\section*{Problem}

A metal film of thickness $d$ has two equal, slightly rough surfaces. The bulk mean free path is $\lambda$, the Fermi wavelength is $\lambda_F$ and the root-mean-square height of the roughness is $h$. With
\begin{equation}
k=\frac{d}{\lambda},\qquad a=\left(\frac{4\pi h}{\lambda_F}\right)^2,\qquad L=\ln\!\left(1+\frac ak\right),
\label{eq:defs}
\end{equation}
show that the in-plane conductivity $\sigma$, divided by the bulk conductivity $\sigma_0$, obeys
\begin{equation}
\frac{\sigma}{\sigma_0}\sim\frac{\pi}{\sqrt3}\left(\frac ka\right)^{1/3}
\quad\text{when}\quad \frac ka\to0\ \text{ and }\ (ak^2)^{1/3}L\to0 .
\label{eq:claim}
\end{equation}
Here $\sim$ means that the ratio of the two sides tends to 1. Bound the error at finite $k$ and $a$, and evaluate the law for a thin film.

\section*{Solution}

\subsection*{1. Premises and conventions}

The film fills $0<z<d$, and a weak, static electric field $E$ points along $x$. The derivation uses these premises.
\begin{itemize}
\item The electrons have charge $-e$, a spherical Fermi surface and a degenerate distribution. The bulk relaxation time $\tau$ is isotropic, and $\lambda=v_F\tau$.
\item The semiclassical Boltzmann equation holds inside the film, to first order in $E$.
\item Each surface reflects an electron specularly with probability $p(u)$, where $u=|v_z|/v_F$ is the cosine of the angle between the velocity and the surface normal. The remaining electrons leave the surface with no mean in-plane drift.
\item The surface heights $\zeta$ are Gaussian with mean zero and variance $h^2$. A wave reflected at height $\zeta$ acquires the extra phase $2k_Fu\,\zeta$, up to a sign, with $k_F=2\pi/\lambda_F$. The specular probability is the squared modulus of the mean reflected amplitude.
\end{itemize}
The last premise fixes $p(u)$. The Gaussian mean of the phase factor is
\begin{equation}
\left\langle e^{2ik_Fu\zeta}\right\rangle=e^{-2k_F^2u^2h^2},
\end{equation}
and its square is the Soffer specularity
\begin{equation}
p(u)=e^{-4k_F^2h^2u^2}=e^{-au^2}.
\label{eq:soffer}
\end{equation}

\subsection*{2. Distribution function in the film}

Write the distribution as $f=f_0+g$, where $f_0(\varepsilon)$ is the equilibrium distribution. To first order in $E$ the steady Boltzmann equation is
\begin{equation}
v_z\frac{\partial g}{\partial z}-eEv_x\frac{df_0}{d\varepsilon}=-\frac g\tau .
\end{equation}
The substitution $g=eE\tau v_x(df_0/d\varepsilon)\,\Phi$ removes the common factors. Let $\Phi_+$ belong to electrons with $v_z>0$ and $\Phi_-$ to electrons with $v_z<0$. Then
\begin{equation}
\pm\lambda u\frac{\partial\Phi_\pm}{\partial z}+\Phi_\pm=1 ,
\end{equation}
with the solutions
\begin{equation}
\Phi_+=1-A\,e^{-z/(\lambda u)},\qquad
\Phi_-=1-B\,e^{-(d-z)/(\lambda u)} .
\end{equation}
Specular reflection preserves $v_x$ and reverses $v_z$, and the diffuse part contributes nothing to $\Phi$. The boundary conditions are therefore
\begin{equation}
\Phi_+(0)=p\,\Phi_-(0),\qquad \Phi_-(d)=p\,\Phi_+(d).
\end{equation}
With $\mathcal E=e^{-k/u}$ they read
\begin{equation}
1-A=p(1-B\mathcal E),\qquad 1-B=p(1-A\mathcal E).
\end{equation}
Subtracting them gives $(A-B)(1+p\mathcal E)=0$. Since $1+p\mathcal E>0$, it follows that $A=B$, and either equation yields
\begin{equation}
A=B=\frac{1-p}{1-p\mathcal E}.
\end{equation}

\subsection*{3. Conductivity integral}

For a degenerate distribution the current density is an average over directions on the Fermi sphere. With $n_x=v_x/v_F$,
\begin{equation}
j(z)=\sigma_0E\,\langle 3n_x^2\,\Phi\rangle .
\end{equation}
The factor 3 is fixed by the bulk, where $\Phi=1$ and $\langle n_x^2\rangle=1/3$. The average of $n_x^2$ over the azimuth is $(1-u^2)/2$, and the two signs of $v_z$ have equal weight. The average of $\Phi_+$ over the thickness equals that of $\Phi_-$:
\begin{equation}
S(u)=\frac1d\int_0^d\Phi_\pm\,dz
=1-\frac uk\,\frac{(1-p)(1-\mathcal E)}{1-p\mathcal E}.
\label{eq:S}
\end{equation}
The conductivity ratio follows as
\begin{equation}
\frac{\sigma}{\sigma_0}=\frac32\int_0^1(1-u^2)\,S(u)\,du .
\label{eq:fs}
\end{equation}

\subsection*{4. Leading form of the integrand}

Set $x=k/u$ and $y=au^2$, so that $\mathcal E=e^{-x}$ and $1-p=1-e^{-y}$. Dividing numerator and denominator of the fraction in \eqref{eq:S} by $(1-p)(1-e^{-x})$ gives, without approximation,
\begin{equation}
S=1-\frac1D,\qquad D=\frac{x}{1-e^{-y}}+\frac{x}{e^x-1}.
\label{eq:D}
\end{equation}
This uses $1-pe^{-x}=(1-e^{-x})+(1-p)e^{-x}$. For small $x$ and $y$, the leading terms of $D$ are
\begin{equation}
D_0=1+\frac xy=1+\frac{k}{au^3}.
\end{equation}
The corresponding integrand is
\begin{equation}
S_0=1-\frac1{D_0}=\frac{1}{1+au^3/k}=\frac1{1+(u/u_*)^3},\qquad
u_*=\left(\frac ka\right)^{1/3}.
\label{eq:S0}
\end{equation}
This form has a direct meaning. An electron meets a surface at the rate $v_Fu/d$ and, for small $y$, loses its drift there with probability $au^2$ to leading order. The ratio of this loss rate to the bulk rate $v_F/\lambda$ is $au^3/k$. The two rates are equal at $u=u_*$.

\subsection*{5. Bound on the replacement of $S$ by $S_0$}

The difference of the denominators is
\begin{equation}
D-D_0=x\left(\frac1{1-e^{-y}}-\frac1y\right)-\left(1-\frac{x}{e^x-1}\right).
\label{eq:diff}
\end{equation}
Two elementary inequalities bound it. For $t>0$, $e^t-1\ge t$ and $\tanh(t/2)\le t/2$. Since
\begin{equation}
\frac1{e^t-1}=\frac12\coth\frac t2-\frac12 ,
\end{equation}
they give
\begin{equation}
\frac1t-\frac12\le\frac1{e^t-1}\le\frac1t .
\end{equation}
With $t=y$ and $1/(1-e^{-y})=1+1/(e^y-1)$, the first bracket in \eqref{eq:diff} lies between $1/2$ and 1. With $t=x$, the second bracket lies between 0 and $x/2$. Hence
\begin{equation}
0\le D-D_0\le x .
\label{eq:Dbound}
\end{equation}
Because $S-S_0=(D-D_0)/(DD_0)$ and $D\ge D_0$,
\begin{equation}
0\le S-S_0\le\frac{x}{D_0^2}
=\frac ku\,\frac{(u/u_*)^6}{\left[1+(u/u_*)^3\right]^2}.
\end{equation}
Use $1-u^2\le1$ and substitute $s=(u/u_*)^3$, for which $du/u=ds/(3s)$. The upper limit becomes $a/k$, and
\begin{equation}
\begin{aligned}
0&\le\frac32\int_0^1(1-u^2)(S-S_0)\,du
\le\frac k2\int_0^{a/k}\frac{s\,ds}{(1+s)^2}\\
&=\frac k2\left(L-\frac{a}{a+k}\right).
\end{aligned}
\label{eq:upper}
\end{equation}

\subsection*{6. Leading integral}

Extending the range of the integral over $S_0$ to infinity and subtracting the excess gives
\begin{equation}
\begin{aligned}
\int_0^1(1-u^2)S_0\,du
={}&u_*\int_0^\infty\frac{dw}{1+w^3}
-u_*\int_{1/u_*}^\infty\frac{dw}{1+w^3}\\
&-\int_0^1\frac{u^2\,du}{1+au^3/k}.
\end{aligned}
\label{eq:split}
\end{equation}
Call the first integral on the right $J$. The substitution $w\to1/w$ turns it into $\int_0^\infty w\,dw/(1+w^3)$. Adding the two forms and using $1+w^3=(1+w)(1-w+w^2)$ gives
\begin{equation}
2J=\int_0^\infty\frac{dw}{1-w+w^2}
=\frac2{\sqrt3}\left[\arctan\frac{2w-1}{\sqrt3}\right]_0^\infty
=\frac{4\pi}{3\sqrt3}.
\end{equation}
Thus $J=2\pi/(3\sqrt3)$, and the leading term of the conductivity ratio is
\begin{equation}
\frac32\,u_*J=\frac{\pi}{\sqrt3}\left(\frac ka\right)^{1/3}.
\end{equation}
The second term of \eqref{eq:split} satisfies
\begin{equation}
0\le u_*\int_{1/u_*}^\infty\frac{dw}{1+w^3}
\le u_*\int_{1/u_*}^\infty\frac{dw}{w^3}=\frac{u_*^3}2=\frac{k}{2a},
\end{equation}
and the third integral is
\begin{equation}
\int_0^1\frac{u^2\,du}{1+au^3/k}=\frac{k}{3a}\,L .
\end{equation}

\subsection*{7. Result with error bounds}

Combining these estimates with \eqref{eq:upper} yields
\begin{equation}
-\frac ka\left(\frac34+\frac L2\right)
\le\frac{\sigma}{\sigma_0}-\frac{\pi}{\sqrt3}\left(\frac ka\right)^{1/3}
\le\frac k2\left(L-\frac a{a+k}\right).
\label{eq:bounds}
\end{equation}
These bounds hold for all positive $k$ and $a$ under the stated premises.

To obtain relative errors, divide by $u_*=(k/a)^{1/3}$. The lower bound becomes $-u_*^2(3/4+L/2)$. It vanishes as $u_*\to0$, because $L=\ln(1+u_*^{-3})$ grows logarithmically. The upper bound is at most $(ak^2)^{1/3}L/2$, since $k/u_*=(ak^2)^{1/3}$. It vanishes by the second condition in \eqref{eq:claim}. This proves the law:
\begin{equation}
\boxed{\;\frac{\sigma}{\sigma_0}\sim\frac{\pi}{\sqrt3}\left(\frac ka\right)^{1/3}
=\frac{\pi}{\sqrt3}\left(\frac{d\,\lambda_F^2}{16\pi^2h^2\lambda}\right)^{1/3}\;}
\label{eq:law}
\end{equation}

For a fixed surface, $a$ is constant and both conditions follow from $k\to0$. At fixed electron density $\sigma_0$ is proportional to $\lambda$, so the law gives $\sigma\propto d^{1/3}\lambda^{2/3}(\lambda_F/h)^{2/3}$. The sheet conductance $\sigma d$ then scales as $d^{4/3}$.

\subsection*{8. Why the condition contains a logarithm}

When $a$ varies together with $k$, the conditions $k/a\to0$ and $ak^2\to0$ do not suffice. To see this, take $a>16$ and $ak^2\le1/4$, and consider $2/\sqrt a\le u\le1/2$. There $y\ge4$ and $x\le1/4$.

The first bracket in \eqref{eq:diff} is at least $1-1/y\ge3/4$, and the second is at most $x/2$, so $D-D_0\ge x/4$. Also $D_0\le17/16$ and, by \eqref{eq:Dbound}, $D\le21/16$. Therefore $S-S_0\ge x/6$. On this range $1-u^2\ge3/4$, and the contribution to $\sigma/\sigma_0$ beyond that of $S_0$ is at least
\begin{equation}
\frac32\cdot\frac34\cdot\frac k6\int_{2/\sqrt a}^{1/2}\frac{du}u
=\frac{3k}{16}\ln\frac{\sqrt a}{4}.
\end{equation}
Now let $k\to0$ with $ak^2=\ell^{-3}$ and $\ell=\ln(1/k)$. Then $k/a=k^3\ell^3\to0$ and $ak^2\to0$. Divided by $u_*$, however, the extra contribution is at least
\begin{equation}
\frac{3}{16\,\ell}\left(\ell-\frac32\ln\ell-\ln4\right)\to\frac3{16}.
\end{equation}
It stays comparable with the leading term. The condition $(ak^2)^{1/3}L\to0$ excludes this path.

\subsection*{9. Numerical illustration}

Consider a model free-electron metal film in the setting of a 30 nm aluminium film at 4 K. The assumed parameters are a bulk mean free path $\lambda=$ 10000 nm at this temperature, a roughness $h=$ 0.08 nm on both surfaces and a Fermi wavelength $\lambda_F=$ 0.36 nm. The results belong to this model and are not measured properties of aluminium.

The definitions \eqref{eq:defs} give $k=$ 0.00300 and $a=$ 7.80. The two small parameters are
\begin{itemize}
\item $u_*=(k/a)^{1/3}=$ 0.0727, which corresponds to a grazing angle of 4.17 degrees from the film plane;
\item $(ak^2)^{1/3}=$ 0.0412.
\end{itemize}
The cube-root law \eqref{eq:law} then gives
\begin{itemize}
\item a conductivity ratio $\sigma/\sigma_0=$ 0.1319;
\item a resistivity ratio $\rho/\rho_0=\sigma_0/\sigma=$ 7.58.
\end{itemize}
For the same parameters, the bounds \eqref{eq:bounds} confine $\sigma/\sigma_0$ to the interval from 0.1301 to 0.1422. Numerical integration of \eqref{eq:fs} gives $\sigma/\sigma_0=$ 0.1307, which lies inside this interval. The law differs from the integral by 0.89 per cent.

The plot below shows the conductivity ratio from the full integral \eqref{eq:fs}, the cube-root law \eqref{eq:law} and the bounds \eqref{eq:bounds} against the film thickness $d$, with $\lambda=$ 10000 nm, $h=$ 0.08 nm and $\lambda_F=$ 0.36 nm held fixed. In thin films the integral follows the straight line of the law closely, and it falls visibly below that line as $d$ approaches $\lambda$. It stays between the two bounds throughout.

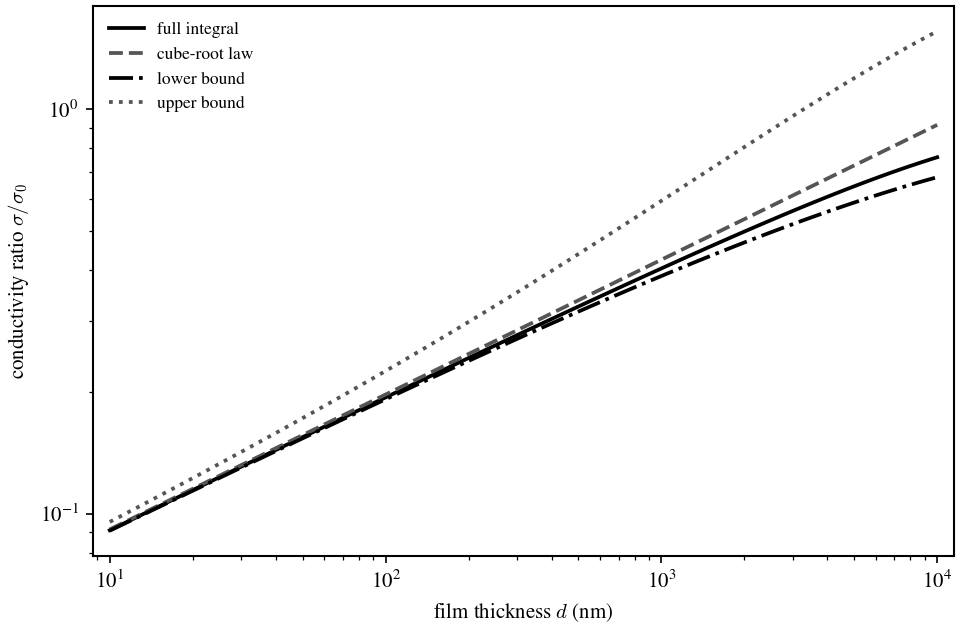

